Dear colleague,

A positron whose energy lies in a window $[E_1,E_2]$ above zero leaves a bare positive charge at a speed of at least $\sqrt{2E_1/m}$, in the following sense: for each smaller speed $v$, the probability of finding it within the distance $vt$ of the charge tends to zero as the time $t$ grows. I derive this from one commutator, which also gives the Mourre estimate and its consequences for the spectrum. The result is an inequality into which you can put your own energy window, packet size and flight time.

## Premises and notation

The positron is a nonrelativistic particle of mass $m$ and charge $+e$, without spin and without coupling to radiation. It moves in three dimensions in the field of a point charge $Ze$, with $Z>0$, fixed at the origin. With $r=|\mathbf x|$ and $\mathbf p=-i\hbar\nabla$,

$$H=T+V,\qquad T=\frac{\mathbf p^2}{2m},\qquad V=\frac{\kappa}{r},\qquad \kappa=\frac{Ze^2}{4\pi\varepsilon_0}>0 .$$

States belong to $L^2(\mathbb R^3)$, and the inner product is antilinear in its first argument. For a function with several components, the squared norm is the sum of the squared norms of the components. A normalized state evolves as $\psi_t=e^{-iHt/\hbar}\psi_0$, and $\langle O\rangle_t$ denotes the expectation value of $O$ in $\psi_t$. Inequalities between operators mean inequalities between their expectation values.

Hardy's inequality $\|\psi/r\|\le(2/\hbar)\|\mathbf p\psi\|$, together with $\frac{1}{2m}\|\mathbf p\psi\|^2\le\|\psi\|\,\|T\psi\|$, makes $V$ bounded relative to $T$ with relative bound zero. By the Kato–Rellich theorem, $H$ is self-adjoint on the domain $\mathcal D$ of $T$, and both $T$ and $V$ are bounded relative to $H$. Because the potential is repulsive,

$$0\le T\le H,\qquad 0\le V\le H. \tag{1}$$

In particular, a state with no energy components above $mu^2/2$ obeys $\|\mathbf p\psi\|\le mu\|\psi\|$.

The energy window is $I=[E_1,E_2]$ with $0<E_1<E_2<\infty$, and $\Pi_I$ is the spectral projector of $H$ onto it. I say that a state lies in the window when $\Pi_I\psi=\psi$. The speeds belonging to the two edges are

$$v_1=\sqrt{2E_1/m},\qquad v_2=\sqrt{2E_2/m}.$$

## The commutator

Take the operator

$$A=\frac{1}{2}(\mathbf x\cdot\mathbf p+\mathbf p\cdot\mathbf x)=-i\hbar\left(\mathbf x\cdot\nabla+\frac{3}{2}\right).$$

It generates the unitary dilations $U_s=e^{isA/\hbar}$, which act as $(U_s\psi)(\mathbf x)=e^{3s/2}\psi(e^s\mathbf x)$ and map $\mathcal D$ onto itself. Under this change of scale each derivative gains a factor $e^s$, and so does $1/r$. Therefore

$$U_s^{-1}HU_s=e^{2s}T+e^sV. \tag{2}$$

The derivative of the left side at $s=0$ is $(i/\hbar)[H,A]$, which I call $B$. Differentiating the right side, and noting that $\mathbf x\cdot\nabla V=-V$, gives

$$B=\frac{i}{\hbar}[H,A]=\frac{\mathbf p^2}{m}-\mathbf x\cdot\nabla V=2T+V .$$

With $H=T+V$ this can be written in two ways:

$$B=H+T=2H-V. \tag{3}$$

A second differentiation of (2) gives $(i/\hbar)[B,A]=4T+V$. Both commutators are thus bounded relative to $H$.

To use the commutator on states to which $A$ need not be applicable, multiply (2) by $U_s$ from the left and subtract $U_sH$. For every $\psi$ in $\mathcal D$,

$$\langle H\psi,U_s\psi\rangle-\langle\psi,U_sH\psi\rangle=\big\langle\psi,U_s\big[(e^{2s}-1)T+(e^s-1)V\big]\psi\big\rangle. \tag{4}$$

## The Mourre estimate

A Mourre estimate on $I$ is an inequality $\Pi_IB\Pi_I\ge\theta\,\Pi_I+R$ with a constant $\theta>0$ and a compact operator $R$. It is called strict when $R=0$.

The first form in (3), with $T\ge0$, gives $B\ge H$. On the window $H\ge E_1$, so

$$\Pi_IB\Pi_I\ge E_1\,\Pi_I. \tag{5}$$

This is a strict estimate with $\theta=E_1$, for any width of the window and any $Z>0$.

The second form in (3) doubles the constant at the price of a remainder:

$$\Pi_IB\Pi_I\ge 2E_1\,\Pi_I-\Pi_IV\Pi_I. \tag{6}$$

To see that the remainder is compact, split $V$ into its parts inside and outside a sphere of radius $a$. The inner part is a square-integrable function of $\mathbf x$, and $(T+E_1)^{-1}$ is a square-integrable function of $\mathbf p$, so their product is a Hilbert–Schmidt operator. The outer part times $(T+E_1)^{-1}$ has norm at most $\kappa/(aE_1)$, which tends to zero as $a\to\infty$. Hence $V(T+E_1)^{-1}$ is a norm limit of compact operators and is compact. Multiplying it by the bounded operator $(T+E_1)\Pi_I$ shows that $V\Pi_I$ is compact. Thus (6) is a Mourre estimate, and it remains one with any positive $\theta<2E_1$ in place of $2E_1$.

## Consequences for the spectrum

**There are no eigenvalues.** Suppose that $H\psi=E\psi$. The left side of (4) then vanishes for every $s$. Dividing by $s$ and letting $s\to0$ gives the virial theorem $\langle\psi,(2T+V)\psi\rangle=0$. Since $T\ge0$ and $V$ is positive at every point, $\psi=0$. Eigenvalues therefore cannot accumulate in $I$, because $H$ has none at any energy.

**Narrow windows have a strict estimate with nearly the doubled constant.** Fix an energy $E>0$ and a number $\theta<2E$, and let $I$ shrink to the point $E$ inside a fixed window $J$. Since $E$ is not an eigenvalue, $\Pi_I$ tends strongly to zero. A compact operator multiplied by such projectors tends to zero in norm, so $\|V\Pi_I\|=\|V\Pi_J\Pi_I\|\to0$. Meanwhile $E_1\to E$. For a sufficiently narrow window, (6) then gives

$$\Pi_IB\Pi_I\ge\big(2E_1-\|V\Pi_I\|\big)\Pi_I\ge\theta\,\Pi_I .$$

**The resolvent has weighted boundary values.** Here I use the limiting absorption theorem of Mourre theory. Its conditions are that $U_s$ preserves the domain of $H$, with $\|HU_s\psi\|$ bounded for $|s|\le1$; that the first and second commutators of $H$ with $A$ are bounded relative to $H$; and that a strict estimate holds on $I$. These were established in (2), (3) and (5) and the lines between them. The theorem states that, for $\sigma>1/2$ and $E$ in the interior of $I$, the limits

$$\lim_{\epsilon\downarrow0}\;\big(1+A^2/\hbar^2\big)^{-\sigma/2}\,(H-E\mp i\epsilon)^{-1}\,\big(1+A^2/\hbar^2\big)^{-\sigma/2}$$

exist in operator norm, uniformly for $E$ in compact subsets of that interior, and that the spectrum there is absolutely continuous. Each positive energy is interior to some window, $H\ge0$, and zero is not an eigenvalue. The whole spectrum of $H$ is therefore absolutely continuous.

## Motion of the mean square radius

Let $\psi_0$ be a normalized state in $\mathcal D$ with a finite root mean square radius $\|r\psi_0\|$. I first show that this radius stays finite. The bounded weight $G=r^2/(1+\epsilon r^2)$, with $\epsilon>0$, satisfies $|\nabla G|^2=4G/(1+\epsilon r^2)^3\le4G$. The Schrödinger equation, the Cauchy–Schwarz inequality and (1) give

$$\frac{d\langle G\rangle_t}{dt}=\frac1m\,\mathrm{Re}\,\langle(\nabla G)\psi_t,\mathbf p\psi_t\rangle,\qquad \left|\frac{d\langle G\rangle_t}{dt}\right|\le2\sqrt{\langle G\rangle_t}\,\sqrt{\frac{2\langle H\rangle}{m}},$$

where $\langle H\rangle$ is constant in time. So $\sqrt{\langle G\rangle_t}$ changes at a rate of at most $\sqrt{2\langle H\rangle/m}$. As $\epsilon\to0$, monotone convergence yields

$$\|r\psi_t\|\le\|r\psi_0\|+|t|\sqrt{2\langle H\rangle/m}. \tag{7}$$

The mean $\langle A\rangle_t=\mathrm{Re}\,\langle\mathbf x\psi_t,\mathbf p\psi_t\rangle$ is then finite at all times. In the time integral of the equation for $\langle G\rangle_t$ we have $\nabla G\to2\mathbf x$ and $|\nabla G|\le2r$, so dominated convergence gives the first of the two equations

$$\frac{d\langle r^2\rangle_t}{dt}=\frac2m\langle A\rangle_t,\qquad \frac{d\langle A\rangle_t}{dt}=\langle B\rangle_t=2\langle H\rangle-\langle V\rangle_t. \tag{8}$$

For the second, observe that the time derivative of $\langle U_s\rangle_t$ is $i/\hbar$ times the left side of (4), taken with $\psi=\psi_t$. Integrate this relation over time, divide by $is/\hbar$ and let $s\to0$. The derivative of $\langle U_s\rangle_t$ at $s=0$ is $(i/\hbar)\langle A\rangle_t$, so one side becomes $\langle A\rangle_t-\langle A\rangle_0$. The other becomes the time integral of $\langle2T+V\rangle_t$, as claimed.

For a state in a window with a strict estimate, $\langle B\rangle_t\ge\theta$ at all times, because $\Pi_I$ commutes with the evolution. Integrating (8) twice gives

$$\langle r^2\rangle_t\ge\langle r^2\rangle_0+\frac{2t}{m}\langle A\rangle_0+\frac{\theta}{m}t^2 .$$

The root mean square radius thus grows asymptotically at a speed of at least $\sqrt{\theta/m}$. With the constant of (5), this is $v_1/\sqrt2$. Two steps remain: to raise the speed to $v_1$, by showing that the term $\langle V\rangle_t$ in (8) decays, and to pass from a mean value to a probability.

## Decay of the potential energy

From here on, $\psi_0$ is normalized, lies in the window $I$, and has $\|r\psi_0\|\le\rho$ for some length $\rho$. Define

$$K(t)=\frac{1}{2m}\big\|(m\mathbf x-t\mathbf p)\psi_t\big\|^2+t^2\langle V\rangle_t. \tag{9}$$

Both terms are nonnegative. Expanding the square gives

$$K(t)=\frac m2\langle r^2\rangle_t-t\langle A\rangle_t+t^2\langle H\rangle .$$

Differentiate this and insert (8):

$$\frac{dK}{dt}=\langle A\rangle_t-\langle A\rangle_t-t\big(2\langle H\rangle-\langle V\rangle_t\big)+2t\langle H\rangle=t\langle V\rangle_t. \tag{10}$$

I use (10) twice. First, (1) gives $\langle V\rangle_t\le E_2=mv_2^2/2$, and $K(0)\le m\rho^2/2$. Integration then yields, for $t>0$,

$$\frac{K(t)}{t}\le\frac{m\rho^2}{2t}+\frac{mv_2^2\,t}{4}.$$

The right side takes its least value $C$ at the time $t_0$, where

$$t_0=\frac{\sqrt2\,\rho}{v_2},\qquad C=\frac{m\rho v_2}{\sqrt2}.$$

Second, (9) gives $t^2\langle V\rangle_t\le K$, so (10) implies $dK/dt\le K/t$. This says that $K/t$ does not increase. The bound reached at $t_0$ therefore persists:

$$K(t)\le Ct\qquad\text{for }t\ge t_0. \tag{11}$$

By (9), the potential energy is then at most $C/t$. A lower bound follows from the Cauchy–Schwarz inequality, in the form $1\le\langle r\rangle_t\langle1/r\rangle_t\le\|r\psi_t\|\langle1/r\rangle_t$, together with (7). Hence

$$\frac{\kappa}{\rho+v_2t}\le\langle V\rangle_t\le\frac Ct\qquad\text{for }t\ge t_0. \tag{12}$$

The lower bound holds at $t=0$ too, where $\langle V\rangle_0\le E_2$ turns it into the necessary condition $\rho\ge\kappa/E_2$ on the initial radius. The upper bound, inserted in (3), gives

$$\langle B\rangle_t\ge2E_1-\frac Ct\qquad\text{for }t\ge t_0. \tag{13}$$

Along the motion, the compact remainder in (6) thus dies out, whatever the width of the window.

## From mean values to a probability

Choose a speed $v$ with $0<v<v_1$. The probability to be bounded is

$$P(v,t)=\int_{r<vt}|\psi_t(\mathbf x)|^2\,d^3x .$$

Divide the interval from $v$ to $v_1$ into three equal parts by setting

$$\delta=\frac{v_1-v}{3},\qquad w=v+2\delta=v_1-\delta .$$

At a fixed time $t\ge t_0$, let $\chi(r)$ equal $1$ for $r\le vt$, fall linearly to $0$ at $r=(v+\delta)t$, and vanish beyond. Its gradient obeys $|\nabla\chi|\le g$ with $g=1/(\delta t)$. Put

$$\phi=\chi\psi_t,\qquad N=\|\phi\|,\qquad\text{so that}\qquad P(v,t)\le N^2 .$$

Since $\chi$ and its gradient are bounded, $\phi$ has a finite mean energy. To measure that energy, introduce the four-component function

$$M\phi=\Big(\frac{\mathbf p\phi}{m},\ \sqrt{\frac{2}{m}V}\,\phi\Big),\qquad\|M\phi\|^2=\frac2m\big\|H^{1/2}\phi\big\|^2 .$$

I shall bound $\|M\phi\|$ from above through the position of $\phi$, and from below through the energy window.

**The upper bound.** The product rule gives $\mathbf p\phi=\chi\,\mathbf p\psi_t-i\hbar(\nabla\chi)\psi_t$. Adding and subtracting $\mathbf x\phi/t$ splits $M\phi$ into three pieces:

$$M\phi=\Big(\frac{\mathbf x}{t}\phi,\,0\Big)+\chi\Big(\Big(\frac{\mathbf p}{m}-\frac{\mathbf x}{t}\Big)\psi_t,\ \sqrt{\frac{2}{m}V}\,\psi_t\Big)-\Big(\frac{i\hbar}{m}(\nabla\chi)\psi_t,\,0\Big).$$

The first piece has norm at most $(v+\delta)N$, because $r\le(v+\delta)t$ wherever $\phi$ is nonzero. The second has squared norm at most $(2/m)K/t^2$, by $\chi\le1$ and the definition (9). The third has norm at most $\hbar g/m$. The triangle inequality and (11) give

$$\|M\phi\|\le(v+\delta)N+\sqrt{\frac{2}{m}\frac{C}{t}}+\frac{\hbar g}{m}. \tag{14}$$

**The lower bound.** Let $\Pi_-$ be the spectral projector of $H$ onto the energies from $0$ to $mw^2/2$. The part of $\phi$ at these energies is $\Pi_-\phi=Y\psi_t$, where $Y=\Pi_-\chi\Pi_I$. To estimate $Y$, form

$$S=YH-HY=\Pi_-[\chi,H]\Pi_I=\frac{i\hbar}{2m}\,\Pi_-\big(\nabla\chi\cdot\mathbf p+\mathbf p\cdot\nabla\chi\big)\Pi_I .$$

The potential has dropped out because it commutes with $\chi$. In a matrix element of $S$, let $\mathbf p$ act to the right in the first term and to the left in the second. By the remark after (1), it contributes at most $mv_2$ on the range of $\Pi_I$ and at most $mw$ on the range of $\Pi_-$. Since $w<v_2$,

$$\|S\|\le\frac{\hbar g}{2}(v_2+w)\le\hbar gv_2 .$$

The two ranges are separated in energy by the gap

$$\Delta=E_1-\frac{mw^2}{2}=\frac m2\,\delta\,(v_1+w)\ge m\delta w .$$

For $\lambda\ge0$, consider $e^{\lambda H}Ye^{-\lambda H}$, with the left exponential restricted to the range of $\Pi_-$ and the right one to the range of $\Pi_I$. The product of the norms of these two exponentials is at most $e^{-\lambda\Delta}$. The expression therefore goes from $Y$ at $\lambda=0$ to zero as $\lambda\to\infty$, and its derivative is $-e^{\lambda H}Se^{-\lambda H}$. Integration gives

$$Y=\int_0^\infty e^{\lambda H}Se^{-\lambda H}\,d\lambda,\qquad\|Y\|\le\frac{\|S\|}{\Delta}\le\frac{\hbar gv_2}{m\delta w}.$$

The rest of $\phi$, namely $(1-\Pi_-)\phi$, has norm at least $N-\|Y\|$ and contains no energies below $mw^2/2$. By the spectral theorem,

$$\|M\phi\|\ge w\,\|(1-\Pi_-)\phi\|\ge wN-\frac{\hbar gv_2}{m\delta}. \tag{15}$$

**The result.** Compare (14) with (15). The coefficients of $N$ differ by $w-(v+\delta)=\delta$, so

$$\delta\,N\le\sqrt{\frac{2}{m}\frac{C}{t}}+\frac{\hbar g}{m}\Big(1+\frac{v_2}{\delta}\Big).$$

Insert the values of $C$ and $g$, divide by $\delta$ and square. For $t\ge t_0$,

$$\boxed{\,P(v,t)\le\left(\sqrt{\frac{\tau_1}{t}}+\frac{\tau_2}{t}\right)^{2},\qquad\tau_1=\frac{\sqrt2\,\rho v_2}{\delta^2},\qquad\tau_2=\frac{\hbar\,(v_2+\delta)}{m\delta^3}\,} \tag{16}$$

This holds for the Hamiltonian of the premises, for each $v<v_1$, and for each normalized state in the window whose initial root mean square radius is at most $\rho$. The bound falls as $\tau_1/t$ at long times. It does not contain $Z$; the charge restricts the admissible states through the condition $\rho\ge\kappa/E_2$.

## The minimal escape velocity

The limit $P\to0$ extends to states of infinite mean square radius. Let $f$ be a smooth function supported in $I$, and let $\eta$ be a smooth wave function of compact support. Fourier's theorem writes $f(H)\eta=\int\hat f(t)\,e^{-iHt/\hbar}\eta\,dt$, with $\hat f$ decreasing faster than any power of $t$. By (7), $f(H)\eta$ has a finite mean square radius. Such vectors are dense among the states in the window: the functions $\eta$ are dense in $L^2$, and $f(H)$ tends strongly to $\Pi_I$ as $f$ rises to $1$ on the interior of $I$, the end points not being eigenvalues.

Now $\sqrt P$ is the norm of a projection of $\psi_t$. Replacing $\psi_0$ by a nearby state therefore changes $\sqrt P$ by at most the norm of the difference, at all times. That difference can be made as small as we please with a state to which (16) applies. For every state in the window, then,

$$\lim_{t\to\infty}P(v,t)=0\qquad\text{for each }v<\sqrt{2E_1/m}. \tag{17}$$

No larger speed can replace $v_1$ in this statement. Given $v>v_1$, choose $u$ above $v_1$ and below both $v$ and $v_2$. Take a state of finite radius $\rho$ with energies between $E_1$ and $mu^2/2$. Chebyshev's inequality and (7) give $1-P(v,t)\le(\rho+ut)^2/(vt)^2$, which tends to $u^2/v^2<1$. For this state $P$ does not tend to zero. Hence $v_1$ is the minimal escape velocity of the window.

## A numerical illustration

Take $Z$ = 14, so that $\kappa$ = 20.2 eV nm, and a positron with energies between $E_1$ = 100 eV and $E_2$ = 120 eV. As an assumed parameter of the model, let the initial root mean square radius be at most $\rho$ = 10 nm. This meets the necessary condition on $\rho$, since $\kappa/E_2$ = 0.168 nm. The numbers below are those of this model.

The edge speeds are $v_1$ = 5.93 × 10⁶ m/s and $v_2$ = 6.50 × 10⁶ m/s. The strict estimate (5) holds with $\theta$ = 100 eV, so the root mean square radius grows asymptotically at a speed of at least $v_1/\sqrt2$ = 4.19 × 10⁶ m/s. Let the sphere expand faster than that, at the fraction 0.8 of $v_1$, so that $v$ = 4.74 × 10⁶ m/s and $\delta$ = 3.95 × 10⁵ m/s. The constants in (11) and (16) are then

- $t_0$ = 2.18 fs and $C$ = 261 eV fs,
- $\tau_1$ = 588 fs and $\tau_2$ = 12.9 fs.

Equations (12) and (16) give the following bounds at three times, all later than $t_0$.

| $t$ (ns) | radius $vt$ (mm) | $\langle V\rangle_t$ at least (meV) | $\langle V\rangle_t$ at most (meV) | $P(v,t)$ at most |
|---|---|---|---|---|
| 0.01 | 0.0474 | 0.310 | 26.1 | 0.0594 |
| 0.1 | 0.474 | 0.0310 | 2.61 | 0.00590 |
| 1 | 4.74 | 0.00310 | 0.261 | 5.88 × 10⁻⁴ |

At the first of these times, (13) already gives $\langle B\rangle_t\ge$ 199.97 eV, against the doubled constant $2E_1$ = 200 eV.

The upper bound (16) on $P(v,t)$ is plotted against $v/v_1$ at the three times of the table, for the window from 100 eV to 120 eV and $\rho$ = 10 nm. At a fixed speed it falls roughly as $1/t$ once it is well below one, while at a fixed time it rises steeply as $v$ approaches $v_1$, because $\delta$ tends to zero. The longer the flight, the closer to $v_1$ the bound stays below one and so carries information.

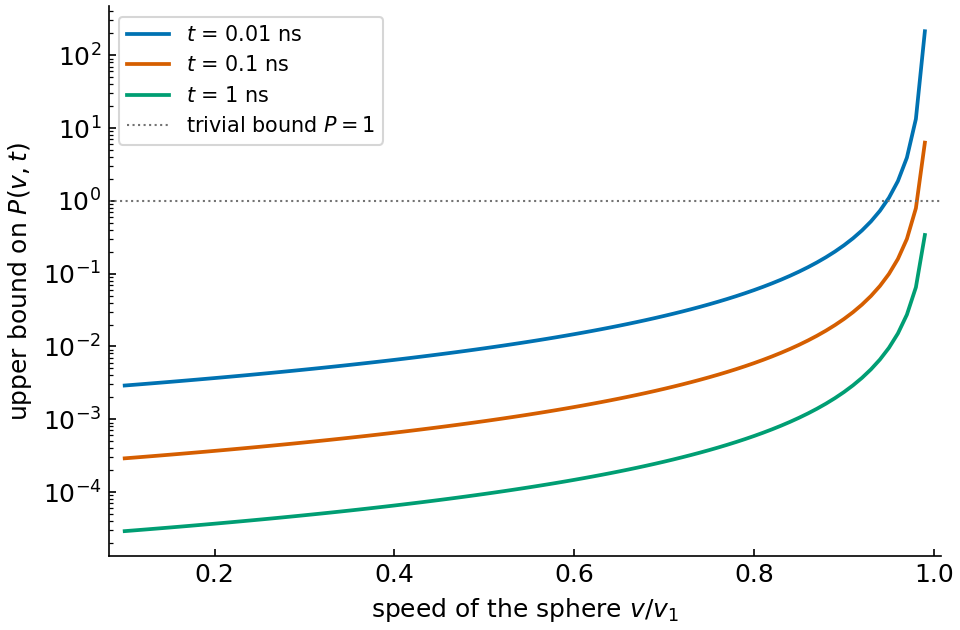

Finally, suppose that your apparatus marks out a sphere of radius 10 cm around the charge, without disturbing the motion. The expanding sphere reaches this radius at $t$ = 21.1 ns. For every state in the window with the assumed bound on its initial radius, the probability that the positron is inside at that moment is at most 2.79 × 10⁻⁵.

With best regards